# Minimum Landau order for monoclinic ferroelectric phases

**Lecturer:** Take a uniform perovskite ferroelectric such as PbTiO$_3$ at fixed temperature, under hydrostatic pressure $\Pi$, with no shear load and no electric field. Let $\mathbf P$ be the cell dipole divided by a fixed reference cell volume $\Omega$, and let $\mathbf p=\mathbf P/P_0$ with a fixed scale $P_0$. For each $\mathbf p$, minimise the energy per reference cell over the strain, with the pressure work included. Call the result $G(\mathbf p)$, measured from $G(0)=0$. Its lowest point is the ground state.

**Student:** The strain distorts the cell. Why should $G$ still be cubic?

**Lecturer:** The parent crystal has point group $m\bar3m$, and hydrostatic pressure has no direction. Rotating $\mathbf p$ by a cubic operation rotates the minimising strain with it and leaves the energy unchanged. The premise I add is that $G$ is a polynomial in $\mathbf p$.

Mirrors flip the sign of each component, so $G$ depends on $x=p_1^2$, $y=p_2^2$, $z=p_3^2$. Other operations permute these, so $G$ is a symmetric polynomial, hence a polynomial in

$$e_1=x+y+z,\qquad e_2=xy+yz+zx,\qquad e_3=xyz .$$

These have orders two, four and six in $\mathbf p$. Through sixth order, with $r=e_1=|\mathbf p|^2$,

$$G=a_1r+a_2r^2+a_3r^3+b_2e_2+b_3\,r e_2+c_3e_3 .$$

Phases are named by the direction of $\mathbf p$, up to cubic operations:

- **T**, tetragonal: $(p,0,0)$
- **O**, orthorhombic: $(p,p,0)$
- **R**, rhombohedral: $(p,p,p)$
- **M**, monoclinic: $(p,p',0)$ or $(p,p,p')$, with $p,p'$ nonzero and of unequal magnitude. One mirror is the sole operation, besides the identity, that keeps $\mathbf p$.
- Triclinic: three nonzero components of unequal magnitudes.

A phase is *stable over a region* if it is the ground state throughout a nonempty open set of coefficients.

## Sixth order: the energy is a weighted mean

**Student:** Six coefficients look like plenty. Why can't they hold $\mathbf p$ between two axes?

**Lecturer:** Evaluate $G$ along the three axes at the same $r$:

$$G_T=a_1r+a_2r^2+a_3r^3,\qquad G_O=G_T+\frac{b_2r^2+b_3r^3}{4},$$

$$G_R=G_T+\frac{b_2r^2+b_3r^3}{3}+\frac{c_3r^3}{27}.$$

Now define, for any direction,

$$w_R=\frac{27e_3}{r^3},\qquad w_O=\frac{4(re_2-9e_3)}{r^3},\qquad w_T=\frac{r^3-4re_2+9e_3}{r^3}.$$

They add to 1. Also $w_O/4+w_R/3=e_2/r^2$ and $w_R/27=e_3/r^3$. Therefore

$$G=w_TG_T(r)+w_OG_O(r)+w_RG_R(r).$$

**Student:** That is a mean only if no weight is negative.

**Lecturer:** $w_R\ge0$ is immediate. For $w_O$, expansion gives

$$re_2-9e_3=x(y-z)^2+y(z-x)^2+z(x-y)^2\ge0 .$$

If two of the variables are nonzero, a zero sum forces all three to be equal. So $w_O=0$ holds for T and R alone. For $w_T$, order the variables as $x\ge y\ge z$. Then

$$r^3-4re_2+9e_3=(x-y)^2(x+y-z)+z(x-z)(y-z)\ge0 .$$

Since $x+y-z\ge x>0$, a zero needs $x=y$, and then $z(x-z)^2=0$. So $w_T=0$ holds for O and R alone.

**Student:** A mean can equal the lowest value if there is a tie. Then a monoclinic direction is as good as an axis.

**Lecturer:** Let the ground state have energy $E_0$ at $r_0>0$, and suppose its direction is none of T, O, R. Then $w_T$ and $w_O$ are both positive. None of the three axial energies is below $E_0$, yet their weighted mean equals $E_0$. Hence

$$G_T(r_0)=G_O(r_0)=E_0 .$$

Both functions of $r$ then have a minimum at $r_0$, so both derivatives vanish there. The difference $G_O-G_T$ and its derivative give

$$b_2+b_3r_0=0,\qquad 2b_2+3b_3r_0=0 .$$

Subtracting twice the first from the second gives $b_3r_0=0$, so $b_3=0$ and $b_2=0$. An open set of coefficients cannot lie inside $b_2=b_3=0$. Through sixth order, neither a monoclinic nor a triclinic phase is stable over a region. At fourth order $b_3$ is absent, but the condition $b_2=0$ remains and excludes an open set in the same way.

**Student:** You still owe me regions for T, O and R.

**Lecturer:** Take $a_1<0$, $a_3>0$ and $b_3=0$. Each axial energy then has a negative minimum at some $r>0$, provided its $r^3$ coefficient is positive.

- **T:** $b_2>0$, $c_3=0$ gives $G_T<G_O<G_R$ at every $r>0$.
- **R:** $b_2<0$, $c_3=0$ reverses both inequalities.
- **O:** $b_2<0$, $a_2=-b_2/3$, $c_3>0$. Here $G_O<G_T$ at every $r>0$, and $G_R=a_1r+Kr^3$ with $K=a_3+c_3/27$. Setting $G_R'=0$ gives $r=\sqrt{|a_1|/(3K)}$ and

$$\min G_R=-\frac{2|a_1|}{3}\sqrt{\frac{|a_1|}{3K}} .$$

This tends to zero as $c_3$ grows, while $\min G_O<0$ does not contain $c_3$. For large enough $c_3$, O is lowest.

In each case one axial minimum lies strictly below the other two. The minima vary continuously with the coefficients while the three $r^3$ coefficients stay positive, so the strict order survives small changes of all six coefficients. Each phase has its region.

## Eighth order: a square appears

**Student:** Why should two more powers help? You could write another mean.

**Lecturer:** The eighth-order invariants are $e_1^4$, $e_1^2e_2$, $e_1e_3$ and $e_2^2$. At fixed $r$ the first three are constant or linear in $e_2$ and $e_3$, so the mean would survive them. The last is quadratic in $e_2$. Choose

$$G=A(r)+b_2e_2+c_3e_3+k e_2^2,\qquad A=a_1r+a_2r^2+a_3r^3+a_4r^4,$$

with $a_1<0$ and $a_2,a_3,a_4,c_3,k>0$. The derivative $A'$ increases from $a_1<0$ without bound, so it has one positive root $s$, where $A$ is lowest. With $\eta=-b_2/(2k)$, completing the square gives

$$G=A(r)+k(e_2-\eta)^2+c_3e_3-k\eta^2\ \ge\ A(s)-k\eta^2 .$$

Equality needs $r=s$, $e_2=\eta$ and $e_3=0$. One component, say $p_3$, is therefore zero, and the other two obey $x+y=s$, $xy=\eta$:

$$x,y=\frac{s\pm\sqrt{s^2-4\eta}}{2}.$$

If $0<\eta<s^2/4$, these are positive and unequal. The ground state is monoclinic, with $\mathbf p=(p_1,p_2,0)$.

**Student:** You set $b_3$ and two eighth-order coefficients to zero. Perhaps you found another accidental surface.

**Lecturer:** Change all the coefficients slightly. The eighth-order part was $a_4r^4+ke_2^2\ge a_4|\mathbf p|^8$, so it stays positive in every direction. The minimisers then stay in a bounded region and, by continuity, close to the old ones, up to cubic operations. There $x$ and $y$ remain nonzero and unequal.

**Student:** But $p_3$ could become slightly nonzero, which would make it triclinic.

**Lecturer:** Differentiate at the old minimum with respect to $z=p_3^2$:

$$\frac{\partial G}{\partial z}=A'(s)+(b_2+2k\eta)(x+y)+c_3xy=c_3\eta>0 .$$

The first two terms vanish by the definitions of $s$ and $\eta$. The derivative stays positive nearby after a small change of coefficients, so the lowest value has $z=0$. The monoclinic phase fills an open region. Odd orders are forbidden by symmetry, so eight is the minimum order.

## PbTiO$_3$ under pressure

**Student:** Give me a case where the truncation changes the answer.

**Lecturer:** For the reference volume take the tetragonal cell of PbTiO$_3$, with compiled edges $a_{\rm t}=3.904$ Å and $c_{\rm t}=4.152$ Å at 300 K (Wikipedia). Its edges are perpendicular, so $\Omega=a_{\rm t}^2c_{\rm t}=63.3$ Å$^3$. This volume is a fixed normalisation, not the volume under pressure.

The rest is an assumed model: $P_0=0.5$ C/m$^2$ and, in meV per cell, $a_1=-60$, $a_2=10$, $a_3=8$, $a_4=4$, $c_3=30$, $k=20$. Pressure is assumed to enter through $b_2=\beta-\kappa\Pi$, with $\beta=20$ meV and $\kappa=2$ meV/GPa. The other coefficients of the eighth-order polynomial are set to zero.

At $\Pi=12$ GPa, $b_2=-4$ meV and $\eta=0.100$. The root of $A'$ is $s=1$, so $s^2/4=0.250$ exceeds $\eta$ and the monoclinic condition holds. Let $\varphi$ be the angle of $\mathbf P$ from the nearer cube axis. From $x=s\cos^2\varphi$ and $y=s\sin^2\varphi$,

$$\sin2\varphi=\frac{2\sqrt\eta}{s},\qquad \varphi=19.6^\circ .$$

The components are $P_1=0.471$ C/m$^2$, $P_2=0.168$ C/m$^2$ and $P_3=0$. The cell dipole has magnitude $\Omega P_0\sqrt s=1.97$ $e$Å.

**Student:** And if I delete $a_4$ and $k$, keeping everything else?

**Lecturer:** Minimise over $r$ along each axis in both versions:

| Direction | Lowest $G$, sixth order (meV) | Lowest $G$, eighth order (meV) |
|---|---:|---:|
| T | -43.79 | -38.00 |
| O | -45.31 | -37.79 |
| R | -43.78 | -36.32 |
| M | not a ground state, since $b_2\ne0$ | -38.20 |

The truncated model chooses O. The eighth-order model chooses M, which lies below T by $k\eta^2=0.200$ meV per cell, or $5.06 \times 10^{5}$ J/m$^3$.

The plot below shows the energy relative to T as $\mathbf P$ turns from $[100]$ (T) to $[110]$ (O), with $p_3=0$, $r=s$ and $\Pi=12$ GPa held fixed. Without $ke_2^2$ the energy falls all the way to O; with it, the minimum lies between the axes, at $\varphi=19.6^\circ$.

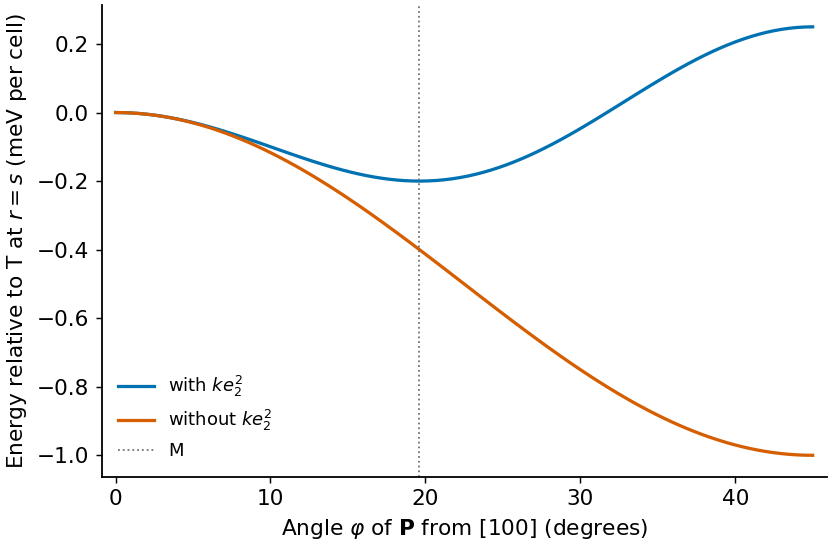

**Student:** Does M survive a change of pressure?

**Lecturer:** The condition $0<\eta<s^2/4$ becomes

$$\frac{\beta}{\kappa}<\Pi<\frac{\beta+ks^2/2}{\kappa},$$

which is 10 GPa $<\Pi<$ 15 GPa in this model. At the lower end $\eta=0$ and the ground state is T. At the upper end $x=y$ and it is O. Between them $\eta$ grows linearly with $\Pi$, and the polarisation turns continuously from $[100]$ to $[110]$ through the monoclinic phase.